# Appendix: coupling of $E\times E$ and $T_2\times T_2$ in the octahedral group, and a mislabelled cross product

The cross product of two $T_2$ triples transforms as $T_1$. The attempt in Section 2 labels it $T_2$. **That attempt is wrong**, and so is the Raman selection rule for silicon that it produces.

## 1. Conventions and premises

The axes $x,y,z$, also numbered 1, 2, 3, are the cubic axes. Rotations act actively, and a set of functions $\mathbf f$ carries the matrices $D$ defined by $\mathbf f(R\mathbf r)=D(R)\,\mathbf f(\mathbf r)$. The group $O$ is generated by

$$C_4:(x,y,z)\to(-y,x,z),\qquad C_3:(x,y,z)\to(z,x,y),$$

so the behaviour of a set under these two rotations fixes its label. The bases are $(x,y,z)$ for $T_1$, $(yz,zx,xy)$ for $T_2$, and $u=3z^2-r^2$, $v=\sqrt3\,(x^2-y^2)$ for $E$. Substitution gives the following rules.

| Label | Components | Under $C_4$ | Under $C_3$ |
|---|---|---|---|
| $A_1$ | $f$ | $f$ | $f$ |
| $A_2$ | $f$ | $-f$ | $f$ |
| $E$ | $(u,v)$ | $(u,-v)$ | $\tfrac{1}{2}(-u-\sqrt{3}\,v,\ \sqrt{3}\,u-v)$ |
| $T_1$ | $(p_1,p_2,p_3)$ | $(-p_2,p_1,p_3)$ | $(p_3,p_1,p_2)$ |
| $T_2$ | $(p_1,p_2,p_3)$ | $(p_2,-p_1,-p_3)$ | $(p_3,p_1,p_2)$ |

On the classes $(1,8C_3,3C_2,6C_4,6C_2')$ the characters are $(1,1,1,-1,-1)$ for $A_2$, $(2,-1,2,0,0)$ for $E$, $(3,0,-1,1,-1)$ for $T_1$ and $(3,0,-1,-1,1)$ for $T_2$. Squaring them gives

$$E\times E=A_1+A_2+E,\qquad T_2\times T_2=A_1+E+T_1+T_2. \tag{1}$$

Adding the inversion gives $O_h$, whose operations $R$ are the signed permutation matrices. Let $\eta(R)=\pm1$ be the factor by which $R$ multiplies $xyz$. Since $(yz,zx,xy)=xyz\,(1/x,1/y,1/z)$, this $T_{2g}$ triple carries

$$D(R)=\eta(R)\,R. \tag{2}$$

A polar vector, of label $T_{1u}$, carries $R$ itself. Because $\eta^2=1$, products of two polar vectors transform with the same matrices as products of two $T_{2g}$ triples, and one set of coupling formulas serves both.

In diamond-structure silicon, with the origin on an atom, the operations with $\eta=+1$ map each sublattice onto itself. Those with $\eta=-1$, combined with a translation by a quarter of the body diagonal, exchange the sublattices. The relative displacement $\mathbf Q$ of the sublattices therefore goes into $\eta R\,\mathbf Q$: the zone-centre optical phonon is $T_{2g}$.

Raman scattering is treated in the dipole approximation, with all wavevectors set to zero. The incident and scattered polarisations inside the crystal are real unit vectors $\mathbf e$ and $\mathbf e'$. The amplitude is $M=\mathbf e'^{\,\mathsf T}\alpha\,\mathbf e$, where the Raman tensor $\alpha$ is linear in a set of coordinates $X_k$ carrying matrices $D_X$. Invariance of $M$ requires

$$\alpha(D_X X)=R\,\alpha(X)\,R^{\mathsf T}. \tag{3}$$

By Schur's lemma and Eq. (1), $M$ is then a constant times the scalar product of $X$ with the set of products $e'_je_k$ that carries the same matrices. Degenerate partners are taken as uncorrelated and of equal mean square. With common factors dropped, the intensity is $I=\sum_k(\partial M/\partial X_k)^2$.

## 2. The wrong attempt

Let $\mathbf p$ and $\mathbf q$ be $T_2$ triples. Their three diagonal products $p_jq_j$ supply $A_1+E$. The six remaining products form an antisymmetric and a symmetric triple,

$$\mathbf c=\frac{\mathbf p\times\mathbf q}{\sqrt2},\qquad 
\mathbf s=\frac{1}{\sqrt2}\,(p_2q_3+p_3q_2,\ p_3q_1+p_1q_3,\ p_1q_2+p_2q_1), \tag{4}$$

which must share the labels $T_1$ and $T_2$.

The attempt now argues that $C_3$ permutes the components of $\mathbf c$ just as it permutes those of $\mathbf p$ and $\mathbf q$, so that the cross product inherits the label of its factors:

$$\mathbf c\sim T_2,\quad\text{leaving}\quad \mathbf s\sim T_1.\qquad\textbf{(wrong)} \tag{W1}$$

The phonon must then couple to the cross product of the polarisations. With a constant $d$,

$$M_{\rm w}=d\,\mathbf Q\cdot(\mathbf e'\times\mathbf e),\qquad 
\alpha_{\rm w}=d\begin{pmatrix}0&Q_3&-Q_2\\-Q_3&0&Q_1\\Q_2&-Q_1&0\end{pmatrix}.\qquad\textbf{(wrong)} \tag{W2}$$

Summing over the three phonon components gives

$$I_{\rm w}=d^2\,|\mathbf e'\times\mathbf e|^2=d^2\left[1-(\mathbf e'\cdot\mathbf e)^2\right].\qquad\textbf{(wrong)} \tag{W3}$$

The wrong answer is that the first-order line of silicon is forbidden for parallel polarisations and has full strength for crossed ones, whatever the orientation of the crystal.

## 3. The symptom

Equation (W3) claims that symmetry forbids scattering when $\mathbf e'=\mathbf e$. Yet $(e_2e_3,e_3e_1,e_1e_2)$ is the very basis that defines $T_{2g}$, so

$$Q_1e_2e_3+Q_2e_3e_1+Q_3e_1e_2$$

is an invariant. For $\mathbf e$ along $[1 1 0]$ it equals $Q_3/2$. The attempt has lost a coupling that symmetry allows.

The coupling that it has kept is forbidden. Take $\mathbf Q=(0,0,Q)$, $\mathbf e'=\hat{\mathbf x}$ and $\mathbf e=\hat{\mathbf y}$, for which $M_{\rm w}=dQ$. The rotation $C_4$ turns these into $(0,0,-Q)$, $\hat{\mathbf y}$ and $-\hat{\mathbf x}$, for which $M_{\rm w}=-dQ$. An amplitude that must be invariant has changed sign, so Eq. (3) forces $d=0$ in (W2). The intensity (W3) conceals this sign because it is a sum of squares.

## 4. The faulty line

The fault is in (W1). For an orthogonal $3\times3$ matrix $D$,

$$(D\mathbf p)\times(D\mathbf q)=(\det D)\,D\,(\mathbf p\times\mathbf q). \tag{5}$$

Line (W1) drops the determinant. By Eq. (2), $\det D=\eta\det R$, and hence $(\det D)D=(\det R)R$. This is the transformation law of an axial vector, $T_{1g}$, which is $T_1$ in $O$.

The check with $C_3$ could not decide the label, because $T_1$ and $T_2$ have the same matrix for that rotation. Their matrices for $C_4$ differ in sign, and the $T_2$ matrix has determinant $-1$.

Characters confirm the correction. The antisymmetric square of $T_2$ has the character

$$\tfrac{1}{2}\left[\chi(R)^2-\chi(R^2)\right]=(3,0,-1,1,-1).$$

It contains $T_2$ with multiplicity $(9+0+3-6-6)/|O|=0$ and $T_1$ with multiplicity $(9+0+3+6+6)/|O|=1$, where $|O|=$ 24 is the order of the group.

## 5. The mended derivation

### The product $E\times E$

For two doublets put $w=u+iv$ and $w'=u'+iv'$. By the table in Section 1, $C_3$ multiplies each by $e^{2\pi i/3}$, and $C_4$ replaces each by its complex conjugate. The product

$$w^*w'=(uu'+vv')+i(uv'-vu')$$

is unchanged by $C_3$ and conjugated by $C_4$. Its real part is therefore $A_1$ and its imaginary part $A_2$. The product

$$-(ww')^*=(vv'-uu')+i(uv'+vu')$$

is multiplied by $e^{-4\pi i/3}=e^{2\pi i/3}$ under $C_3$ and conjugated by $C_4$, so it transforms like $w$. Normalising each coefficient vector to unity gives

$$\begin{aligned}
A_1&=\frac{uu'+vv'}{\sqrt2}, & A_2&=\frac{uv'-vu'}{\sqrt2},\\
E_u&=\frac{vv'-uu'}{\sqrt2}, & E_v&=\frac{uv'+vu'}{\sqrt2}.
\end{aligned} \tag{6}$$

The overall sign of each multiplet is a convention, whereas the relative sign of $E_u$ and $E_v$ is fixed by the matrix of $C_3$.

### The product $T_2\times T_2$

Under both generators the products $p_1q_1$, $p_2q_2$, $p_3q_3$ are permuted like $x^2,y^2,z^2$. Their sum is thus $A_1$, and their combinations patterned on $u$ and $v$ form $E$.

The triples of Eq. (4) are both permuted cyclically by $C_3$. Inserting $\mathbf p\to(p_2,-p_1,-p_3)$, and likewise for $\mathbf q$, gives their behaviour under $C_4$:

$$\mathbf c\to(-c_2,\ c_1,\ c_3),\qquad \mathbf s\to(s_2,\ -s_1,\ -s_3).$$

These are the $T_1$ and $T_2$ rows of the table, respectively. The coupling is therefore

$$\begin{aligned}
A_1&=\frac{\mathbf p\cdot\mathbf q}{\sqrt3},\\
E_u&=\frac{2p_3q_3-p_1q_1-p_2q_2}{\sqrt6},\qquad E_v=\frac{p_1q_1-p_2q_2}{\sqrt2},\\
T_1&=\mathbf c,\qquad T_2=\mathbf s.
\end{aligned} \tag{7}$$

The nine coefficient vectors are orthonormal and exhaust the product space.

### The Raman tensors

Put $\mathbf p=\mathbf e'$ and $\mathbf q=\mathbf e$ in Eq. (7), and let $a$, $b$, $d$ be real constants. An $A_{1g}$ coordinate $X_0$ gives $M=\sqrt3\,aX_0A_1$. An $E_g$ pair gives $M=\sqrt6\,b\,(X_uE_u+X_vE_v)$, by the $A_1$ entry of Eq. (6). The phonon gives $M=\sqrt2\,d\,\mathbf Q\cdot\mathbf s$. Reading off the coefficients of $e'_je_k$ yields

$$\begin{aligned}
\alpha_A&=aX_0\,\mathrm{diag}(1,1,1),\\
\alpha_E&=bX_u\,\mathrm{diag}(-1,-1,2)+\sqrt3\,bX_v\,\mathrm{diag}(1,-1,0),\\
\alpha_T&=d\begin{pmatrix}0&Q_3&Q_2\\Q_3&0&Q_1\\Q_2&Q_1&0\end{pmatrix}.
\end{aligned} \tag{8}$$

The symmetry of $\alpha_T$ in its two indices was not assumed; it follows from Eq. (3). The optical phonon scatters in first order through $\alpha_T$. The tensors $\alpha_A$ and $\alpha_E$ enter at second order in $\mathbf Q$, with $X_0$ and $(X_u,X_v)$ given by Eq. (7) for $\mathbf p=\mathbf q=\mathbf Q$.

With $P=\mathbf e'\cdot\mathbf e$ and $S=\sum_j(e'_je_j)^2$, the three intensities are

$$I_A=a^2P^2,\qquad I_E=b^2(6S-2P^2),\qquad I_T=d^2(1+P^2-2S). \tag{9}$$

For $\mathbf e'=\mathbf e$ the amplitude from $\alpha_T$ is $2d$ times the invariant of Section 3, so the lost coupling is restored.

## 6. Size of the error in silicon

### Intensity of the first-order line

The tensors $\alpha_{\rm w}$ and $\alpha_T$ have the same sum of squared elements, and they are compared at equal $d$. Equations (W3) and (9) give the following values for backscattering along the normal of each face.

| Face | $\mathbf e$ | $\mathbf e'$ | $I_A/a^2$ | $I_E/b^2$ | $I_T/d^2$ | $I_{\rm w}/d^2$ (wrong) |
|---|---|---|---|---|---|---|
| $(0 0 1)$ | $[1 0 0]$ | $[1 0 0]$ | 1 | 4 | 0 | 0 |
| $(0 0 1)$ | $[1 0 0]$ | $[0 1 0]$ | 0 | 0 | 1 | 1 |
| $(0 0 1)$ | $[1 1 0]$ | $[1 1 0]$ | 1 | 1 | 1 | 0 |
| $(0 0 1)$ | $[1 1 0]$ | $[1 \bar{1} 0]$ | 0 | 3 | 0 | 1 |
| $(1 1 0)$ | $[1 \bar{1} 1]$ | $[1 \bar{1} 1]$ | 1 | 0 | 1.33 | 0 |
| $(1 1 1)$ | $[1 \bar{1} 0]$ | $[1 \bar{1} 0]$ | 1 | 1 | 1 | 0 |
| $(1 1 1)$ | $[1 \bar{1} 0]$ | $[1 1 \bar{2}]$ | 0 | 1 | 0.667 | 1 |

The first two rows do not reveal the slip. In the third and fourth it interchanges the allowed and forbidden geometries. The fourth geometry selects $E_g$ from the three tensors of Eq. (8), and the wrong rule puts the full phonon line into it.

For general polarisations the error is

$$I_{\rm w}-I_T=-2d^2\,(P^2-S). \tag{10}$$

The Cauchy–Schwarz inequality gives $S\ge P^2/3$ and $P^2\le1$, so the error is at least $-\tfrac{4}{3}d^2$. Since $I_{\rm w}\le d^2$ and $I_T\ge0$, it is at most $d^2$. The fifth and fourth rows reach these two bounds.

On the $(0 0 1)$ face, let $\theta$ and $\theta'$ be the angles of $\mathbf e$ and $\mathbf e'$ from $[1 0 0]$. Then

$$I_T=d^2\sin^2(\theta'+\theta),\qquad I_{\rm w}=d^2\sin^2(\theta'-\theta).$$

The slip moves an intensity $d^2\sin^2(2\theta)$ from the parallel to the crossed channel, or $d^2/2$ on average over $\theta$. The two channels sum to $d^2$ under either rule, so a measurement on this face without an analyser cannot separate the rules.

The angle $\theta$ runs through half a turn in the figure, which shows both rules at equal $d$ for backscattering from the $(0 0 1)$ face, with the analyser parallel ($\theta'=\theta$) or crossed ($\theta'=\theta+\pi/2$). The correct intensities oscillate as $d^2\sin^2(2\theta)$ and $d^2\cos^2(2\theta)$, whereas the wrong ones stay at 0 and $d^2$. The rules agree when $\mathbf e$ lies along a cubic axis, and the allowed and forbidden channels are interchanged when it lies along a face diagonal.

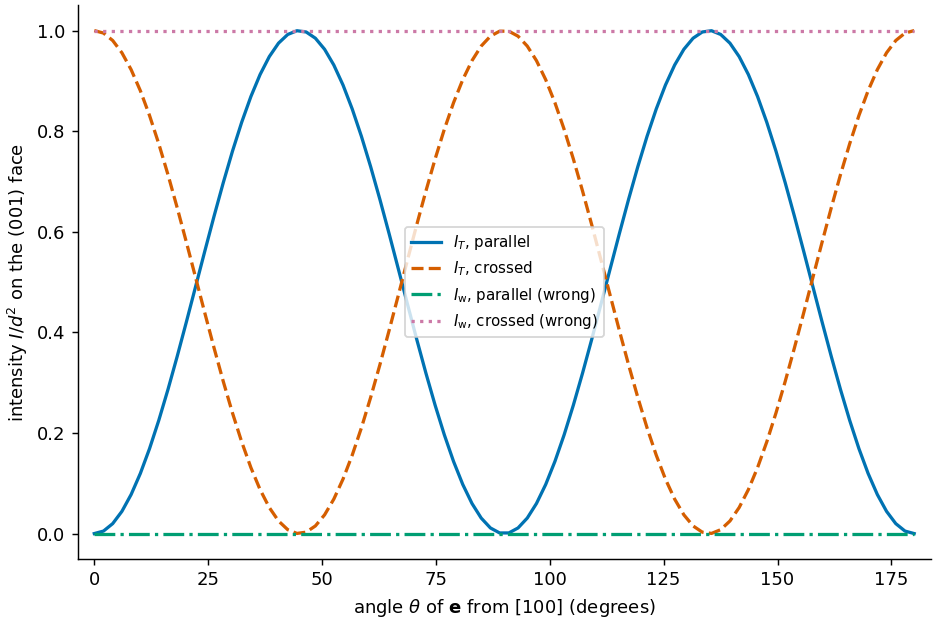

On the $(1 1 1)$ face the last two rows sum to $\tfrac{5}{3}d^2$, against the wrong value $d^2$. The ratio of the unanalysed $(1 1 1)$ and $(0 0 1)$ intensities, which is independent of $d$, is thus 1.67. The wrong rule gives 1, which is 40 % too low.

### Splitting of the line under shear

The same label decides how the phonon couples to the shear strains $(\varepsilon_{23},\varepsilon_{31},\varepsilon_{12})$, which form a $T_{2g}$ triple. Take a harmonic model, linear in strain, with $\mathbf Q$ measured from the strained equilibrium and with the Raman tensors kept at their unstrained form. Coupling the strain to $\mathbf s$ for $\mathbf p=\mathbf q=\mathbf Q$ gives the potential energy per unit reduced mass,

$$U=\tfrac{1}{2}\omega_0^2|\mathbf Q|^2+2\omega_0^2\,K\,(\varepsilon_{23}Q_2Q_3+\varepsilon_{31}Q_3Q_1+\varepsilon_{12}Q_1Q_2),$$

where $\omega_0$ is the unstrained angular frequency and $K$ is a dimensionless constant.

In linear elasticity a pure shear stress $\sigma_{12}=\tau$ produces $\varepsilon_{12}=\tau/(2C_{44})$. The mode $Q_3$ is then unshifted, and the modes $(Q_1\pm Q_2)/\sqrt2$ have the wavenumbers

$$\tilde\nu_\pm=\tilde\nu_0\sqrt{1\pm K\tau/C_{44}}. \tag{11}$$

By Eq. (8), with $\mathbf e'$ along $[0 0 1]$, the upper sign is selected by $\mathbf e$ along $[1 1 0]$ and the lower sign by $\mathbf e$ along $[1 \bar{1} 0]$.

For the model's unstrained wavenumber take $\tilde\nu_0=$ 517 cm⁻¹, a compiled value for the transverse optical phonon of silicon (Ioffe Institute). Take also $\tau=$ 1 GPa, $C_{44}=$ 79.51 GPa for silicon (compiled value, Oses 2018), and an assumed $K=$ −0.7. The strain is 0.629 %, and the model's lines lie at $\tilde\nu_+=$ 514.7 cm⁻¹ and $\tilde\nu_-=$ 519.3 cm⁻¹.

Under (W1) the strain would couple to $\mathbf Q\times\mathbf Q=0$, and all three modes would stay at $\tilde\nu_0$. The slip therefore misses the whole of the model's splitting, 4.6 cm⁻¹.